# What does the condition $E\gg RT_p$ hide in the widths of desorption peaks?

I am working through temperature-programmed desorption of hydrogen that recombines on nickel and leaves as H$_2$. With $x=E(T-T_p)/(RT_p^2)$, my notes give the normalised peaks as $\exp(1+x-e^x)$ for first order and $\operatorname{sech}^2(x/2)$ for second order. The full widths at half height are 2.45 and 3.53 times $RT_p^2/E$, and the stated condition is $E\gg RT_p$.

I would like to get the activation energy $E$ from the width, and then the prefactor from the peak temperature $T_p$. Where does the condition enter the derivation? What is the first correction when I drop it, and how large is that correction for a hydrogen peak?

---

## Answer

The condition enters where $1/T$ in the Boltzmann factor is replaced by its tangent at the peak. Put $\epsilon=RT_p/E$. Keeping the next term multiplies the second-order width by $1-2\epsilon$ and the first-order width by $1-c_1\epsilon$, with $c_1$ = 1.40. For recombining hydrogen, the uncorrected width formula therefore returns an energy too high by $2RT_p$, and a prefactor too high by a factor that tends to $e^2$ as $\epsilon\to0$.

Below, "order" means the kinetic order $n$, and "first correction" means the term linear in $\epsilon$.

### 1. Premises

The surface is uniform and is described by one coverage $\theta$, the number of adsorbed particles per site. It empties at the Polanyi–Wigner rate

$$r=-\frac{d\theta}{dt}=k(T)\,\theta^n,\qquad k(T)=\nu\,e^{-E/RT},\tag{1}$$

with $n=1$ or $2$. Here $R$ is the gas constant, and the prefactor $\nu$ and the molar activation energy $E$ depend on neither temperature nor coverage. For recombining hydrogen $n=2$, $\theta$ counts atoms, $E$ is per mole of H$_2$, and the loss of two atoms per event is included in $\nu$.

Nothing readsorbs, and the recorded signal is proportional to $r$. The temperature rises linearly, $T=T_0+\beta t$, from a starting point with coverage $\theta_0$. The start lies below every part of the peak whose width is taken.

Throughout, $T_p$ is the true position of the maximum of $r$, not an approximation to it. A subscript $p$ marks a value at that temperature, and the normalised peak is $f_n=r/r_p$.

### 2. The peak for arbitrary $\epsilon$

Take the logarithmic derivative of (1) along the ramp:

$$\frac{d\ln r}{dT}=\frac{E}{RT^2}-\frac{n\,k\,\theta^{n-1}}{\beta}.$$

It vanishes at the maximum, which gives the peak condition

$$\frac{E}{RT_p^2}=\frac{n\,k_p\,\theta_p^{\,n-1}}{\beta}.\tag{2}$$

Your variable $x$ measures temperature in units of $\epsilon T_p=RT_p^2/E$, so that $T=T_p(1+\epsilon x)$. The rate constant becomes $k=k_pe^u$, with

$$u=\frac{E}{RT_p}-\frac{E}{RT}=\frac{x}{1+\epsilon x}.\tag{3}$$

Write $y=\theta/\theta_p$. Equation (1) turns into $dy/dx=-(\epsilon T_pk_p\theta_p^{\,n-1}/\beta)\,e^uy^n$, and by (2) the bracket equals $1/n$. Hence

$$\frac{dy}{dx}=-\frac1n\,e^u\,y^n,\qquad y(0)=1.\tag{4}$$

Separate the variables and define

$$I(x)=\int_0^x\exp\!\left(\frac{s}{1+\epsilon s}\right)ds.\tag{5}$$

The solutions are $y=e^{-I}$ for $n=1$ and $y=1/(1+I/2)$ for $n=2$. Since $f_n=e^uy^n$,

$$f_1=e^{\,u-I},\qquad f_2=\frac{e^u}{(1+I/2)^2}.\tag{6}$$

I call (6) the unexpanded solution, because no assumption about the size of $\epsilon$ has been made. The prefactor, the heating rate and the initial coverage have all dropped out. They affect the shape through $T_p$, and so through the single number $\epsilon$.

### 3. Where the assumption enters

The exponent (3) can be written identically as

$$u=x-\epsilon x^2+\frac{\epsilon^2x^3}{1+\epsilon x}.\tag{7}$$

The assumption $E\gg RT_p$ is used to keep the first term and discard the rest. Because $k=k_pe^u$, the relative error of the rate constant is small when the discarded part is small compared with 1. The requirement for the rate constant at a given $x$ is thus $\epsilon x^2\ll1$, which is more demanding in the wings than near the top.

With $u=x$, the integral (5) is $I=e^x-1$, and (6) gives

$$f_1^{(0)}=\exp(1+x-e^x),\qquad f_2^{(0)}=\frac{4e^x}{(1+e^x)^2}=\operatorname{sech}^2\frac x2.$$

These contain no parameter, so in this limit all peaks of a given order have the same shape in $x$.

Let $\xi$ denote a point where a limiting curve crosses a chosen height. For $n=1$ the half-height points solve $e^\xi-\xi-1=\ln2$. The roots are $\xi_-$ = −1.46 and $\xi_+$ = 0.985, and their distance is $w_1$ = 2.446.

For $n=2$ they solve $\cosh(\xi/2)=\sqrt2$, so $\xi_\pm=\pm a$ with $a=2\ln(1+\sqrt2)$. Their distance is $w_2=2a$ = 3.525. Multiplying $w_1$ and $w_2$ by $RT_p^2/E$ gives the widths in your notes.

### 4. The first correction to the shape

Now keep the term $-\epsilon x^2$ in (7). At fixed $x$, $e^u=e^x(1-\epsilon x^2)+O(\epsilon^2)$, and therefore

$$I=e^x-1-\epsilon J(x)+O(\epsilon^2),$$

where two integrations by parts give

$$J(x)=\int_0^xs^2e^s\,ds=e^x(x^2-2x+2)-2.$$

Write the corrected peak as

$$\ln f_n=\ln f_n^{(0)}+\epsilon\,g_n(x)+O(\epsilon^2).\tag{8}$$

For $n=1$ we have $\ln f_1=u-I$. The first term contributes $-x^2$ and the second contributes $+J$, so

$$g_1=J-x^2=(x^2+2)(e^x-1)-2xe^x.\tag{9}$$

For $n=2$ we have $\ln f_2=u-2\ln(1+I/2)$, with $1+I/2=(1+e^x-\epsilon J)/2$ to this accuracy. Expanding the logarithm gives

$$g_2=\frac{2J}{1+e^x}-x^2=(x^2-2x+4)\tanh\frac x2-2x.\tag{10}$$

The last form uses $2e^x/(1+e^x)=1+\tanh(x/2)$. Both $g_n$ and their slopes vanish at $x=0$, so the corrected peaks keep unit height and have their maximum at $T_p$, as the definition of $f_n$ requires.

### 5. The first correction to the width

A crossing that lay at $\xi$ moves to $\xi+\epsilon\,d_n(\xi)$. The height is held fixed, so the two changes in (8) must cancel:

$$d_n(\xi)=-\frac{g_n(\xi)}{\left(\ln f_n^{(0)}\right)'(\xi)}.$$

The slopes in the denominator are $1-e^\xi$ for $n=1$ and $-\tanh(\xi/2)$ for $n=2$. Insert (9) and (10), and use $2e^\xi/(e^\xi-1)=1+\coth(\xi/2)$. Both orders then fit into one formula:

$$d_n(\xi)=\xi^2+n\left(2-\xi-\xi\coth\frac\xi2\right).\tag{11}$$

**Second order.** The two crossings at any height are at $\pm\xi$. Every term of (11) except $-2\xi$ is even in $\xi$, so those terms move both crossings by the same amount and cancel in the width. The odd term changes the distance $2\xi$ into $2\xi(1-2\epsilon)$. Each horizontal chord of the peak thus shrinks by the same factor. At half height,

$$\Delta T_2=4\ln(1+\sqrt2)\,\frac{RT_p^2}{E}\left[1-2\epsilon+O(\epsilon^2)\right].\tag{12}$$

The even terms make the peak asymmetric. Since $\coth(a/2)=\sqrt2$, the midpoint of the half-height chord moves from $x=0$ to $x=m\epsilon$, where

$$m=a^2+4-2\sqrt2\,a.$$

Its value is $m$ = 2.12, which is positive: the chord is displaced towards high temperature. The mirror symmetry of $\operatorname{sech}^2(x/2)$ therefore belongs to the limit $\epsilon\to0$, and pure second-order kinetics with constant $E$ gives a lopsided peak at finite $\epsilon$.

**First order.** The crossings are not symmetric, so (11) has to be evaluated at each. It gives $d_1(\xi_+)$ = −0.174 and $d_1(\xi_-)$ = 3.25. Both crossings move inwards, and

$$\Delta T_1=w_1\,\frac{RT_p^2}{E}\left[1-c_1\epsilon+O(\epsilon^2)\right],\qquad c_1=\frac{d_1(\xi_-)-d_1(\xi_+)}{w_1},\tag{13}$$

with $c_1$ = 1.401. In the same notation, (12) says $c_2=2$.

These coefficients can be checked against the unexpanded solution. Let $W_n$ be the half-height width in $x$, found by evaluating (5) numerically and solving $f_n=1/2$ in (6). The quotient $(1-W_n/w_n)/\epsilon$ must tend to $c_n$.

| $\epsilon$ | Quotient for $n=1$ | Quotient for $n=2$ |
|---|---|---|
| 0.05 | 1.246 | 1.711 |
| 0.01 | 1.366 | 1.933 |
| 0.0001 | 1.400 | 1.999 |
| Limit, from (13) and (12) | 1.401 | 2 |

### 6. Why the coefficient is 2

Use $u$ itself as the coordinate. Inverting (3) gives $x=u/(1-\epsilon u)$, and (5) becomes

$$I=\int_0^u\frac{e^v}{(1-\epsilon v)^2}\,dv.\tag{14}$$

The weight $(1-\epsilon v)^{-2}$ equals $(T/T_p)^2$. It expresses the fact that a linear ramp spends more time per unit of $1/T$ when the sample is hotter. Up to terms in $\epsilon^2$ the weight is $e^{2\epsilon v}$, so that

$$I=\frac{e^{\lambda u}-1}{\lambda}+O(\epsilon^2),\qquad\lambda=1+2\epsilon.$$

The depletion integral thus grows as if the activation energy were $\lambda E=E+2RT_p$. The 2 is the exponent in $(T/T_p)^2$.

Now put $\eta=\lambda u-\ln(2\lambda-1)$. To the same accuracy, (6) gives

$$f_2\propto e^{-2\epsilon\eta}\operatorname{sech}^2\frac\eta2.$$

The tilt $e^{-2\epsilon\eta}$ changes the maximum by $O(\epsilon^2)$ and moves a crossing to $\eta=\xi-2\epsilon\xi\coth(\xi/2)$. Returning to $u=(\eta+4\epsilon)/\lambda$ adds $\epsilon(4-2\xi)$, and returning to $x$ adds $\epsilon\xi^2$. This reproduces (11) term by term. The tilt, the offset and the curvature of the temperature axis each shift a chord as a whole, while the division by $\lambda$ shortens it.

### 7. The coverage at the peak

To locate $T_p$, and later to extract $\nu$, we need $\theta_p$ for $n=2$. Apply $y=1/(1+I/2)$ at the start of the ramp and use (14) with the sign of $v$ reversed:

$$\frac{\theta_p}{\theta_0}=1-\frac Q2,\qquad Q=\int_0^{v_0}\frac{e^{-v}\,dv}{(1+\epsilon v)^2},\qquad v_0=\frac{E}{RT_0}-\frac{E}{RT_p}.\tag{15}$$

Extending the integral to infinity changes $Q$ by less than $e^{-v_0}$. I take the start to be cold, meaning $e^{-v_0}\ll\epsilon^2$. For $v\ge0$ the weight lies between $1-2\epsilon v$ and $1-2\epsilon v+3\epsilon^2v^2$, so the extended integral lies between $1-2\epsilon$ and $1-2\epsilon+6\epsilon^2$. Therefore

$$\frac{\theta_p}{\theta_0}=\frac12+\epsilon+O(\epsilon^2).\tag{16}$$

This supplies another check of (12). By (4), $f_2=-2\,dy/dx$, so the area under the peak is $2\theta_0/\theta_p=4(1-2\epsilon)+O(\epsilon^2)$. The area under $\operatorname{sech}^2(x/2)$ is 4. The area has shrunk by the same factor as each horizontal chord.

Finally, insert (15) into (2) and write $z=1/\epsilon=E/RT_p$. The peak temperature follows from

$$z+2\ln z=\ln\frac{\nu\,\theta_0E}{\beta R}+\ln(2-Q).\tag{17}$$

### 8. Size of the correction for hydrogen on nickel

I represent the surface by the second-order model (1), with an assumed activation energy $E$ = 90 kJ/mol and an assumed prefactor $\nu$ = 1.0 × 10¹³ s$^{-1}$. The results below belong to this model and are not measured properties of nickel. The run starts at $T_0$ = 150 K with $\theta_0$ = 0.5, and the heating rate is $\beta$ = 5 K/s.

Solving (17) gives $z$ = 30.17, so $T_p$ = 358.8 K and $\epsilon$ = 0.0332. The temperature unit of the peak is $RT_p^2/E$ = 11.90 K. The start is cold in the required sense, since $e^{-v_0}$ = 5.8 × 10⁻¹⁹.

All three columns of the table use this same $T_p$. The middle one comes from (11), (12) and (16), and the last from (6) and (15).

| Quantity | Limit $\epsilon\to0$ | With first correction | Unexpanded |
|---|---|---|---|
| Half-width, cold side (K) | 20.97 | 18.74 | 19.00 |
| Half-width, hot side (K) | 20.97 | 20.41 | 20.44 |
| Full width (K) | 41.94 | 39.16 | 39.44 |
| Chord midpoint minus $T_p$ (K) | 0 | 0.84 | 0.72 |
| $\theta_p/\theta_0$ | 1/2 | 0.533 | 0.530 |

**The first correction narrows the peak by 6.6 %, or 2.8 K.** The unexpanded solution is narrower than the limiting one by 6.0 %. The corrected width differs from the unexpanded width by 0.71 %, so the one extra term brings the error below one per cent. Most of the narrowing occurs on the cold side.

The temperature $T$ runs across the model hydrogen peak in the figure, which compares the limit $\operatorname{sech}^2(x/2)$, the corrected shape from (8) and (10), and the unexpanded solution (6), all at $T_p$ = 358.8 K and $\epsilon$ = 0.0332. At half height the unexpanded peak lies inside the symmetric limit by 2.0 K on the cold flank but only 0.5 K on the hot flank. The first correction follows this lopsided shape closely.

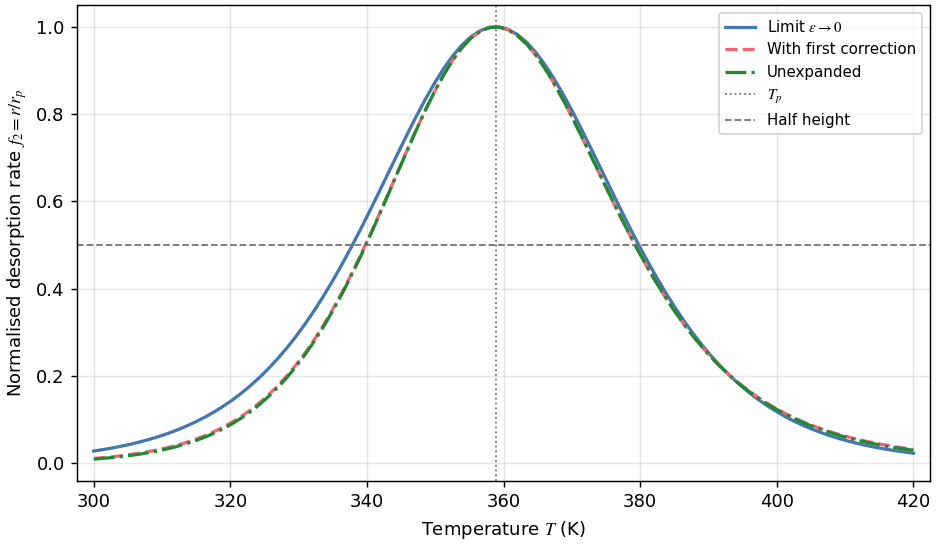

The prediction that all chords shrink alike can be compared with (6) as well. The factor $1-2\epsilon$ is 0.934. The unexpanded solution gives 0.940 at half height and 0.944 at one tenth of the height.

The heating rate enters (17) through a logarithm, so slowing the ramp reduces the correction slowly. At $\beta$ = 0.005 K/s the peak moves to 295.2 K, and $2\epsilon$ is still 5.5 %.

### 9. What this does to $E$ and $\nu$

Suppose you read $T_p$ and $\Delta T_n$ from a peak and apply the limiting formula. You obtain an apparent energy $E_{\rm app}=w_nRT_p^2/\Delta T_n$. By (12) and (13),

$$E_{\rm app}=\frac{E}{1-c_n\epsilon+O(\epsilon^2)}=E+c_nRT_p+O(\epsilon^2E).$$

The first correction is thus a subtraction that needs no prior knowledge of $E$:

$$E=\frac{w_nRT_p^2}{\Delta T_n}-c_nRT_p+O(\epsilon^2E).\tag{18}$$

Treat the unexpanded width of the model peak as the reading. The limiting formula returns 95.7 kJ/mol. Subtracting $2RT_p$ = 6.0 kJ/mol gives 89.7 kJ/mol, within half a per cent of the energy that was put in.

For the prefactor with $n=2$, equations (2) and (16) give

$$\nu=\frac{\beta E}{\theta_0\,[1+2\epsilon+O(\epsilon^2)]\,RT_p^2}\;e^{E/RT_p}.\tag{19}$$

The limiting analysis replaces the square bracket by 1 and $E$ by $E_{\rm app}$. The ratio of its result to the true prefactor is

$$\frac{\nu_{\rm app}}{\nu}=\frac{E_{\rm app}}{E}\,\frac{2\theta_p}{\theta_0}\,\exp\frac{E_{\rm app}-E}{RT_p}=e^2\,[1+O(\epsilon)].$$

This error survives the limit $\epsilon\to0$. The relative error of the energy is $2\epsilon$, but it is multiplied by $E/RT_p=1/\epsilon$ in the exponent, leaving the factor $e^2$ = 7.39. For $n=1$ the coverage drops out of (2), and the same argument gives $e^{c_1}$ = 4.06.

In the hydrogen model, the limiting analysis overestimates $\nu$ by a factor of 7.62. Using (18) for $E$, and then (19) with $\epsilon$ formed from that corrected energy, gives 0.907 times the true prefactor.

Under the premises of section 1, with a cold start and small $\epsilon$, the limiting widths therefore give $E$ with a relative error proportional to $\epsilon$ and miss $\nu$ by a finite factor. With the term $c_nRT_p$ subtracted, the relative error is $O(\epsilon^2)$ in $E$ and $O(\epsilon)$ in $\nu$.